Dear colleague,

Your couple pairs a p-type NbFeSb leg with an n-type ZrNiSn leg at a mean temperature of 800 K, and the question is how wide each leg should be cut. The seven problems below lead from the heat flow in one leg to the figure of merit of the pair, to the best area ratio, and to numbers for a model of your couple.

The premises hold throughout. Each leg is a uniform bar in steady state, with heat and charge flowing along its length. It loses no heat through its sides. Its Seebeck coefficient α, electrical resistivity ρ and thermal conductivity κ do not depend on temperature. Contacts and metal bridges have neither electrical nor thermal resistance. The hot ends sit at T₁ and the cold ends at T₂. I write ΔT = T₁ − T₂ > 0 and T̄ = (T₁ + T₂)/2.

The sign convention is set by two transport laws. With V the electrochemical potential expressed as a voltage, J the current density and q the heat flux,

−dV/dx = ρJ + α dT/dx,
q = αTJ − κ dT/dx.

In this convention a positive α makes the cold end of an open-circuited leg the positive one. I take αₚ > 0 and αₙ < 0.

PROBLEM 1. Heat flow in one leg

A leg of length L and cross-section A runs from its hot end at x = 0 to its cold end at x = L. It carries a current I = JA, counted positive from hot to cold. Find the temperature profile, the heat entering at the hot end and the heat leaving at the cold end.

Solution. The total energy flux is q + VJ. In steady state it is the same at every x, and so is J. Therefore

dq/dx = −J dV/dx = ρJ² + αJ dT/dx.

Differentiating the second transport law at constant α and κ gives

dq/dx = αJ dT/dx − κ d²T/dx².

The terms in α cancel, which leaves

κ d²T/dx² = −ρJ².

Two integrations with T(0) = T₁ and T(L) = T₂ yield

T(x) = T₁ − ΔT x/L + ρJ² x(L − x)/(2κ).

The slope is −ΔT/L + ρJ²L/(2κ) at the hot end and −ΔT/L − ρJ²L/(2κ) at the cold end. Inserting these slopes into A·q gives

heat in at the hot end: αT₁I + (κA/L)ΔT − ½I²ρL/A,
heat out at the cold end: αT₂I + (κA/L)ΔT + ½I²ρL/A.

Half of the Joule heat thus counts against each end: it lowers the heat drawn at the hot end and raises the heat rejected at the cold end.

PROBLEM 2. Two legs make a generator

Join the hot ends of a p leg and an n leg by a metal bridge at T₁. Connect the cold ends to a load through two leads of one metal, both at T₂ where they meet the legs. The current I runs from hot to cold in the p leg and from cold to hot in the n leg. Find the heat Q₁ drawn from the hot reservoir, the heat Q₂ given to the cold one, and the voltage across the load.

Solution. The n leg obeys the formulas of Problem 1 with I replaced by −I. Define

S = αₚ − αₙ,
R = ρₚLₚ/Aₚ + ρₙLₙ/Aₙ,
K = κₚAₚ/Lₚ + κₙAₙ/Lₙ.

R is the resistance of the legs in series for the current, and K is their conductance in parallel for the heat. The bridge is isothermal and free of resistance, so it passes on the electrochemical energy it receives, and the hot reservoir supplies the sum of the two leg inputs. At the cold side, the heat carried by the current in one lead cancels that in the other. Adding the legs gives

Q₁ = ST₁I + KΔT − ½I²R,
Q₂ = ST₂I + KΔT + ½I²R.

The two Seebeck terms add because both the sign of α and the sign of the current change between the legs.

For the voltage, integrate the first transport law from the hot to the cold end of each leg. With V₁ the potential of the bridge, the cold ends lie at

Vₚ = V₁ + αₚΔT − IρₚLₚ/Aₚ,
Vₙ = V₁ + αₙΔT + IρₙLₙ/Aₙ.

The load voltage is their difference, Vₚ − Vₙ = SΔT − IR. Multiplied by I it gives the electrical power

P = SIΔT − I²R,

which equals Q₁ − Q₂, as energy conservation demands.

PROBLEM 3. Geometry enters the efficiency through RK

Let the load resistance be mR with m > 0. Express the efficiency η = P/Q₁ through m and the temperatures, and find the best m. Which property of the couple remains in the result?

Solution. The load voltage is also ImR, so

I = SΔT/[R(1 + m)].

Insert this into P and Q₁, and divide both by S²ΔT/[R(1 + m)²]. With

Z = S²/(RK)

the efficiency becomes

η = mΔT / [(1 + m)T₁ + (1 + m)²/Z − ΔT/2].

The coefficients α, ρ and κ and the leg dimensions have merged into the one quantity Z. The denominator is positive, because T₁ exceeds ΔT/2, and it falls as Z grows. A larger Z therefore raises η at every m, and so it raises the best η as well.

To find the best load, call the denominator D. The sign of dη/dm is the sign of

D − m dD/dm = T̄ + (1 − m²)/Z.

This is positive for small m and changes sign once, at

M = √(1 + ZT̄).

So m = M is the maximum. There η = ΔT/(dD/dm), with dD/dm = T₁ + 2(1 + M)/Z. Replacing 1/Z by T̄/(M² − 1) turns the last term into (T₁ + T₂)/(M − 1), and the result is

η_max = (ΔT/T₁)·(M − 1)/(M + T₂/T₁).

The first factor is the Carnot efficiency. Since S is fixed by the materials, your remaining task at the saw is to make RK as small as possible.

PROBLEM 4. The best area ratio

For given materials, find the leg dimensions that minimise RK, and the resulting Z.

Solution. The dimensions enter through Aₚ/Lₚ and Aₙ/Lₙ. Call their ratio

X = (Aₙ/Lₙ)/(Aₚ/Lₚ) = AₙLₚ/(AₚLₙ).

Multiplying out the product gives

RK = ρₚκₚ + ρₙκₙ + ρₚκₙX + ρₙκₚ/X.

The first two terms contain no geometry. The other two pull in opposite directions: a wide n leg leaks heat while the current is held back by the narrow p leg, and a narrow n leg does the reverse. Completing the square shows the balance:

RK = [√(ρₚκₚ) + √(ρₙκₙ)]² + [√(ρₚκₙX) − √(ρₙκₚ/X)]².

The second bracket vanishes at one positive value of X,

X₀ = √[ρₙκₚ/(ρₚκₙ)],

and this is the minimum, because a square cannot be negative. With S² on top,

Z₀ = (αₚ − αₙ)² / [√(ρₚκₚ) + √(ρₙκₙ)]².

This is the figure of merit of the couple. For legs of equal length, X₀ is the area ratio Aₙ/Aₚ. The leg with the larger ratio ρ/κ receives the larger area. The Seebeck coefficients do not enter X₀.

PROBLEM 5. What one leg contributes, and what a wrong cut costs

(a) Relate Z₀ to the figures of merit of the single legs, zₚ = αₚ²/(ρₚκₚ) and zₙ = αₙ²/(ρₙκₙ). (b) You cut the legs at X = uX₀ instead of X₀. How far can Z fall if u lies between 1/2 and 2?

Solution. (a) Define the weight

s = √(ρₚκₚ) / [√(ρₚκₚ) + √(ρₙκₙ)],

which lies between 0 and 1. Since αₙ is negative, αₚ − αₙ = |αₚ| + |αₙ|, and the root of Z₀ splits into

√Z₀ = s√zₚ + (1 − s)√zₙ.

It is a weighted mean of the roots for the two legs. Z₀ therefore lies between zₚ and zₙ, and a couple cannot surpass its better leg. The leg with the larger product ρκ has the greater weight.

(b) Put X = uX₀ into the completed square of Problem 4. Both terms of the second bracket then contain the fourth root of ρₚκₚρₙκₙ, and division by the minimum of RK gives

Z = Z₀ / [1 + s(1 − s)(u + 1/u − 2)].

The product s(1 − s) is at most 1/4. On the interval from 1/2 to 2, the expression u + 1/u − 2 is largest at the ends, where it equals 1/2. The denominator is thus at most 9/8, and Z is at least 8Z₀/9. Whatever the materials, an area ratio wrong by a factor of two costs no more than one ninth of Z.

The loss is the same for u and 1/u, so an n leg too wide by some factor in X is as harmful as one too narrow by that factor.

PROBLEM 6. The cut for greatest power is another one

Suppose that both legs have length L, that the total area Aₚ + Aₙ is fixed, and that the reservoirs hold ΔT however much heat is drawn. Which area ratio gives the greatest power?

Solution. From Problem 3, the power is

P = (S²ΔT²/R)·m/(1 + m)².

The last factor is greatest at m = 1, where it equals 1/4. What remains is to minimise R at fixed total area. Consider the product

(Aₚ + Aₙ)(ρₚ/Aₚ + ρₙ/Aₙ).

It is the product RK of Problem 4 with both conductivities replaced by 1. Its minimum follows without new work:

Aₙ/Aₚ = √(ρₙ/ρₚ).

The ratio for best efficiency is this one multiplied by √(κₚ/κₙ). The two cuts coincide when the thermal conductivities are equal. If the p leg conducts heat better, efficiency asks for a wider n leg than power does, because it pays to narrow the leg that leaks.

PROBLEM 7. A model of the NbFeSb–ZrNiSn couple

Apply the results to a p-NbFeSb leg and an n-ZrNiSn leg with T̄ = 800 K and ΔT = 200 K. Both legs are 5 mm long and share a total area of 10 mm². For the leg properties I use assumed round values, so the results are those of a model couple:

p leg: αₚ = 0.2 mV/K, ρₚ = 6 × 10⁻⁶ Ω m, κₚ = 6 W/(m K), all assumed;
n leg: αₙ = −0.21 mV/K, ρₙ = 12 × 10⁻⁶ Ω m, κₙ = 4 W/(m K), all assumed.

Find the leg areas for best efficiency, the figure of merit, the efficiency, and the working point. Compare with legs of equal area.

Solution. The junctions are at T₁ = 900 K and T₂ = 700 K.

Areas. Problem 4 gives Aₙ/Aₚ = X₀ = 1.73. The total area then divides into

Aₚ = 3.66 mm² and Aₙ = 6.34 mm².

The n leg is the wider one: in this model it has the higher resistivity and the lower thermal conductivity, and both call for more area.

Figure of merit. The couple has S = 0.410 mV/K and Z₀ = 0.00101 K⁻¹, so that Z₀T̄ = 0.805. The single legs have zₚT̄ = 0.889 and zₙT̄ = 0.735. The couple lies between them, as Problem 5 requires.

Efficiency. The best load ratio is M = 1.34. The Carnot factor is 22.2 %, and the efficiency is

η_max = 3.60 %.

Working point. The chosen dimensions give R = 17.7 mΩ and K = 9.46 mW/K. The current is I = 1.98 A and the power delivered to the load is P = 93.1 mW. The heat balance at the hot side reads:

Seebeck term ST₁I: 0.731 W,
conduction KΔT: 1.89 W,
returned Joule heat ½I²R: 0.0347 W, to be subtracted,
total Q₁: 2.59 W.

The quotient P/Q₁ is 3.60 %, in agreement with the formula for η_max. Conduction is the largest of the three terms.

Equal areas. With Aₙ = Aₚ we have X = 1, and Z falls by 7.15 %. This respects the bound of one ninth, since X₀ is smaller than 2. With the load adjusted anew, the efficiency becomes 3.41 %.

Greatest power. Problem 6 puts that cut at Aₙ/Aₚ = 1.41. With a matched load, it delivers 1.00 % more power than the efficiency cut with its own matched load.

How much do efficiency and power suffer when the area ratio misses its best value? The plot shows both for the model couple, each relative to its own maximum and with its own best load at every ratio, for T̄ = 800 K, ΔT = 200 K, legs 5 mm long and a total area of 10 mm². Both maxima are broad, and between the two marked cuts the efficiency still rises while the power already falls, each only slightly.

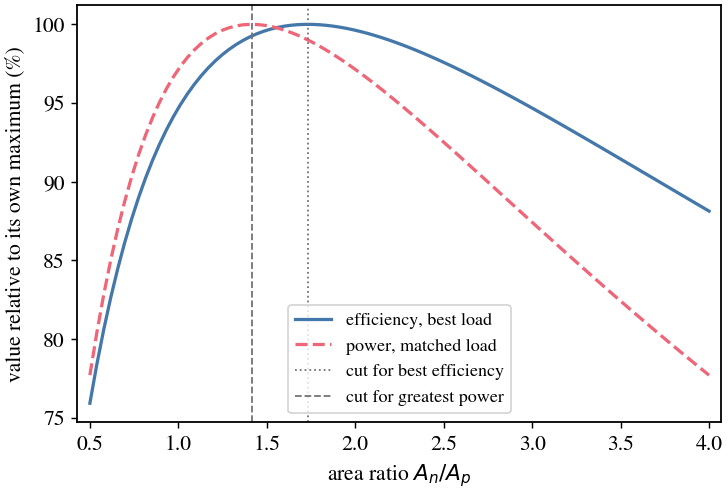

For the model couple, then, cut the n leg 1.73 times as wide in area as the p leg and set the load to 1.34 times the internal resistance. When you have ρ and κ of your own two bars, put them into X₀ before you cut; α is needed for the load, through M, but not for the saw.